Why do the three final carriers have the same group velocity at an impact-ionisation threshold?

I want the threshold energy at which a hole in GaN creates an electron–hole pair, with both final holes in the heavy-hole band. How do I prove that the three final carriers move with one velocity when the bands are not parabolic? Which quantity is minimised? And does a hole enter with the group velocity of the empty valence state, or with the opposite one?

Answer

If two final carriers differ in velocity, a transfer of crystal momentum between them lowers their total energy. At threshold, the least initiating energy that the conservation laws allow, all three share one velocity, provided the initiating carrier has a nonzero group velocity there. A hole enters with the velocity of the empty valence state, with no change of sign.

1. Premises

(a) The carriers occupy the bands of a periodic crystal. An electron of wave vector k in a band E(k) has crystal momentum ħk and group velocity ∇E/ħ. The top of the valence bands is the zero of energy, and the bottom of the conduction bands lies at E_g > 0. Apart from the initiating carrier, the valence bands are full and the conduction bands are empty.

(b) The event is one Coulomb collision between two electrons. It conserves the sum of the band energies, and it conserves the sum of the wave vectors up to a reciprocal lattice vector G. No phonon takes part, no field does work during the collision, and the final carriers are unbound.

(c) Each carrier is assigned to a definite band. The threshold is the least energy of the initiating carrier for which the conservation laws can be met with this assignment. We assume that this minimum is attained.

(d) Each band is continuously differentiable near the state that it contributes at threshold, and the initiating carrier has a nonzero group velocity there.

2. Holes and the conservation laws

Removing an electron of wave vector q from a valence band E_v changes the wave vector of the crystal by −q and its energy by −E_v(q). The hole therefore has

k = −q,   ε(k) = −E_v(−k).

In the gradient, the minus sign in front cancels the one from the chain rule:

v = ∇ε(k)/ħ = ∇E_v(q)/ħ, taken at q = −k.   (1)

So the hole has the group velocity of the empty valence state. No symmetry between q and −q was used. For a conduction electron we put ε(k) = E_c(k) − E_g, and again v = ∇ε/ħ. Every ε is then a non-negative kinetic energy.

In the hole-initiated event, the valence state q₀ is empty at the start. One electron drops into it from the valence state q₁, and another is lifted from the valence state q₂ to the conduction state k₃. With each E_v taken in the band of its own state, premise (b) reads

q₁ + q₂ = q₀ + k₃ + G,
E_v(q₁) + E_v(q₂) = E_v(q₀) + E_c(k₃).

Substitute q₀ = −k₀, q₁ = −k₁ and q₂ = −k₂, and replace the band energies by kinetic energies:

k₀ = k₁ + k₂ + k₃ + G,
ε₀(k₀) = E_g + ε₁(k₁) + ε₂(k₂) + ε₃(k₃).   (2)

Here 0 is the initiating hole, 1 and 2 are the final holes, and 3 is the created electron.

In the electron-initiated event, a conduction electron k₀ and a valence electron q₃ scatter into the conduction states k₁ and k₂. Then k₀ + q₃ = k₁ + k₂ + G, and E_g + ε₀ + E_v(q₃) = 2E_g + ε₁ + ε₂. With k₃ = −q₃ and ε₃ = −E_v(q₃), these are again equations (2), now for two final electrons and one created hole. One proof covers both events.

3. Proof of the theorem

Write K = k₁ + k₂ + k₃. The band ε₀ is periodic in the reciprocal lattice, so ε₀(k₀) = ε₀(K), and G drops out. Momentum conservation is now built in, and the nine components of k₁, k₂ and k₃ are independent variables. By premise (c), the threshold is the minimum of

f = ε₀(K)

subject to the constraint

g = ε₀(K) − E_g − ε₁(k₁) − ε₂(k₂) − ε₃(k₃) = 0.

Let ∇ᵢ be the gradient with respect to kᵢ, for i = 1, 2, 3. A change of any one kᵢ changes K by the same amount, so

∇ᵢf = ħv₀,   ∇ᵢg = ħ(v₀ − vᵢ).   (3)

There are two cases at the minimum.

In the first, all three gradients ∇ᵢg vanish. Then (3) gives v₁ = v₂ = v₃ = v₀ at once.

In the second, at least one of them is nonzero. Since f and g are continuously differentiable by premise (d), the Lagrange multiplier theorem applies. There is one number λ with ∇ᵢf = λ∇ᵢg for all three values of i:

v₀ = λ(v₀ − vᵢ).

If λ were zero, v₀ would vanish, against premise (d). We can therefore divide by λ and find vᵢ = (1 − 1/λ)v₀. The right-hand side does not depend on i.

In both cases, then,

v₁ = v₂ = v₃ = u, with u a scalar multiple of v₀.   (4)

This is the equal-group-velocity theorem. Under premises (a) to (d), the three final carriers share one velocity vector at threshold, whatever the shape of the bands. By (1), each hole among them is counted with the velocity of its empty valence state.

The premise v₀ ≠ 0 cannot be dropped. Take parabolic bands with their minima at k = 0, and let the initiating band begin at an energy Δ > E_g. Give carriers 1 and 2 the same mass m, and choose k₃ = 0 and k₂ = −k₁ with ħ²k₁²/m = Δ − E_g. Equations (2) then hold for K = 0. The initiating band has no state of lower energy, so this is a threshold. Yet v₁ = −v₂ ≠ 0.

4. What is minimised at fixed momentum

At fixed K, the energy that the initiating carrier has is set by its band. The quantity left to minimise is the energy that it needs:

F(K) = E_g + min [ε₁(k₁) + ε₂(k₂) + ε₃(k₃)], with k₁ + k₂ + k₃ = K.

Suppose that the bands are differentiable at the minimising states. Add a small vector δ to k₁ and subtract it from k₂. This keeps K fixed and changes the energy, to first order, by

ħ(v₁ − v₂)·δ.

If v₁ ≠ v₂, a δ directed against v₁ − v₂ lowers the energy, which is impossible at a minimum. Hence v₁ = v₂, and the same argument for carriers 2 and 3 gives v₂ = v₃. By the definition of F, any event requires ε₀(K) ≥ F(K).

This argument uses stationarity, so maxima and saddle points also have equal velocities. To be sure of a minimum, add the premise that the three final bands are strictly convex. Each then lies above its tangent plane. If the states kᵢ have the common velocity u, any other states kᵢ′ obey

εᵢ(kᵢ′) ≥ εᵢ(kᵢ) + ħu·(kᵢ′ − kᵢ),

with strict inequality unless kᵢ′ = kᵢ. Sum over i for two sets of states with the same K. The terms in u cancel, because the differences kᵢ′ − kᵢ add up to zero. For strictly convex final bands, a state of equal velocities is therefore the unique global minimum at its K.

5. A solvable non-parabolic model

Take isotropic, spin-degenerate bands that extend over all k, with G = 0 and

ε(1 + αε) = ħ²k²/(2m).   (5)

Here m is the band-edge mass and α > 0 is the non-parabolicity. From now on k, K, v and u denote magnitudes. Define γ = 1 + 2αε. The non-negative root of (5) is

ε = (γ − 1)/(2α),   γ² = 1 + 2αħ²k²/m.

Differentiating (5) gives γ dε/dk = ħ²k/m, that is, ħk = mγv. Inserting this in the expression for γ² gives γ² = 1 + 2αmγ²v². A state is thus fixed by its velocity:

γ(v) = 1/√(1 − 2αmv²),   ħk = mγv,   ε = (γ − 1)/(2α).   (6)

The momentum rises steadily from zero to infinity as v goes from zero to the limiting speed 1/√(2αm). The curvature of the band is ħ²/(mγ³) along k and ħ²/(mγ) across it. Both are positive, so the band is strictly convex.

Put the two final holes in a heavy-hole band with parameters m_h and α_h, and the electron in a conduction band with m_c and α_c. The initiating hole belongs to a lighter band with m_L and α_L, whose edge is also at the valence-band top. Equal velocities make the three final wave vectors parallel. They also give the two heavy holes the same wave vector, which the Pauli principle allows for opposite spins. Adding the momenta and the energies from (6), with γ_h and γ_c taken at the common speed u, we get

ħK = (2m_hγ_h + m_cγ_c)u,
F = E_g + (γ_h − 1)/α_h + (γ_c − 1)/(2α_c).   (7)

As u rises to the smaller of the two limiting speeds, K passes once through every positive value. By section 4, equations (7) therefore give the least final energy at every K. Setting this equal to the energy of the initiating hole leaves one equation for the single unknown u:

[√(1 + 2α_Lħ²K²/m_L) − 1]/(2α_L) = F.   (8)

To show that a root of (8) is the threshold, assume m_L < 2m_h and α_Lm_L ≤ α_hm_h. Each final carrier has dεᵢ = ħu dkᵢ, so dF = ħu dK, and

d(ε₀ − F)/dK = ħ(v₀ − u).

The second assumption gives γ_L(u) ≤ γ_h(u). With the first, it follows for u > 0 that

m_Lγ_L(u)u < 2m_hγ_h(u)u < ħK.

A hole in the initiating band with speed u would thus have less momentum than ħK. Since momentum rises with speed, v₀ > u. The difference ε₀ − F therefore rises strictly from its value −E_g at K = 0, and it has at most one zero.

Below that zero, ε₀ < F and no event is possible. At the zero, the state of equal velocities satisfies (2). Since ε₀ increases with K, the root of (8) gives the threshold, E_th = ε₀ = F.

For parabolic bands, let every α tend to zero. Then γ tends to 1 and (γ − 1)/(2α) tends to mu²/2. With M = 2m_h + m_c, equations (7) become ħK = Mu and F = E_g + ħ²K²/(2M). At threshold ħ²K² = 2m_LE_th, so E_th = E_g + (m_L/M)E_th, or

E_th = E_g M/(M − m_L).   (9)

If the initiating hole is itself heavy, m_L = m_h, this becomes E_th = E_g(2m_h + m_c)/(m_h + m_c).

6. Numbers for a model of GaN

For the gap take the compiled value for wurtzite GaN at 300 K, E_g = 3.44 eV (Wing 2021). The six band parameters are assumed, so the results belong to the model and not to the material. With masses in units of the free-electron mass, they are:

Heavy-hole band: m_h = 2, α_h = 1 eV⁻¹
Conduction band: m_c = 0.2, α_c = 0.2 eV⁻¹
Initiating band: m_L = 0.3, α_L = 0.1 eV⁻¹

They satisfy both inequalities assumed in section 5. Solving (8) with (7) gives the common speed u = 1.36 × 10⁵ m/s, at which γ_h = 1.312 and γ_c = 1.004. Equations (5) to (7) then give the states at threshold:

Initiating hole: k = 6.39 nm⁻¹, ε = 3.76 eV, v = 1.41 × 10⁶ m/s
Each heavy hole: k = 3.07 nm⁻¹, ε = 0.156 eV, v = 1.36 × 10⁵ m/s
Electron: k = 0.235 nm⁻¹, ε = 0.0105 eV, v = 1.36 × 10⁵ m/s

All four wave vectors point along the direction of motion. The empty valence states lie at the opposite wave vectors, where by (1) the valence bands have these same velocities.

Equal velocities mean unequal shares of the momentum: the two heavy holes together carry 96.3 % of it and the electron carries 3.7 %. If we impose equal shares instead, k₁ = k₂ = k₃ = K/3, equations (2) are met at the higher initiating energy of 4.58 eV. With the same masses and parabolic bands, (9) gives 3.70 eV.

The minimisation that defines the threshold is shown by plotting the initiating energy that satisfies (2) against the electron's share of K, for the gap and band parameters above, with the wave vectors along one line and the two heavy holes dividing the rest equally; a negative share means that the electron moves backwards. The non-parabolic curve has its minimum, E_th = 3.76 eV, at the share 0.037, where the three velocities are equal, and it rises to 4.58 eV at equal shares. For parabolic bands the velocities are equal at the share m_c/M = 0.048, and the minimum, 3.70 eV, lies there.

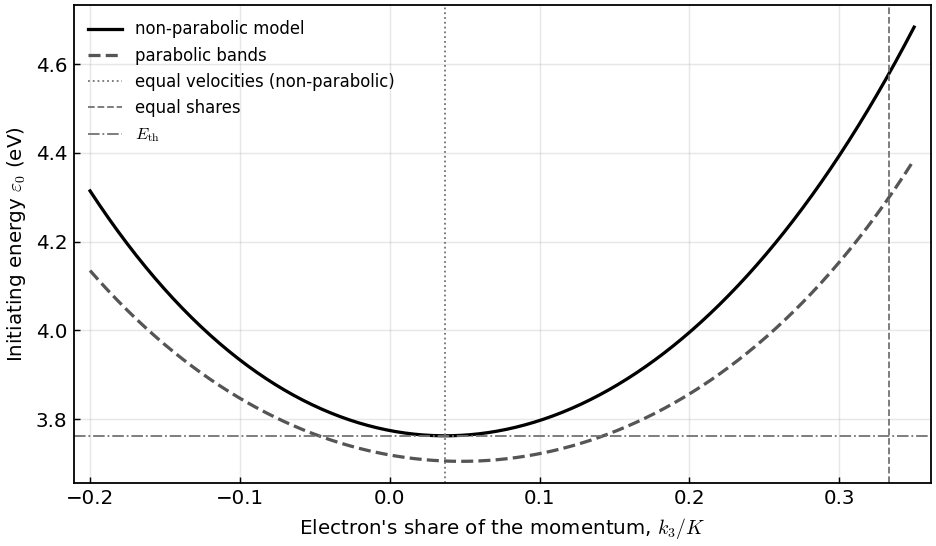

The threshold of the non-parabolic model for hole-initiated ionisation into the heavy-hole band is E_th = 3.76 eV, or 1.09 E_g. The excess of 0.322 eV over the gap is the kinetic energy of two heavy holes and one electron moving together at the speed u.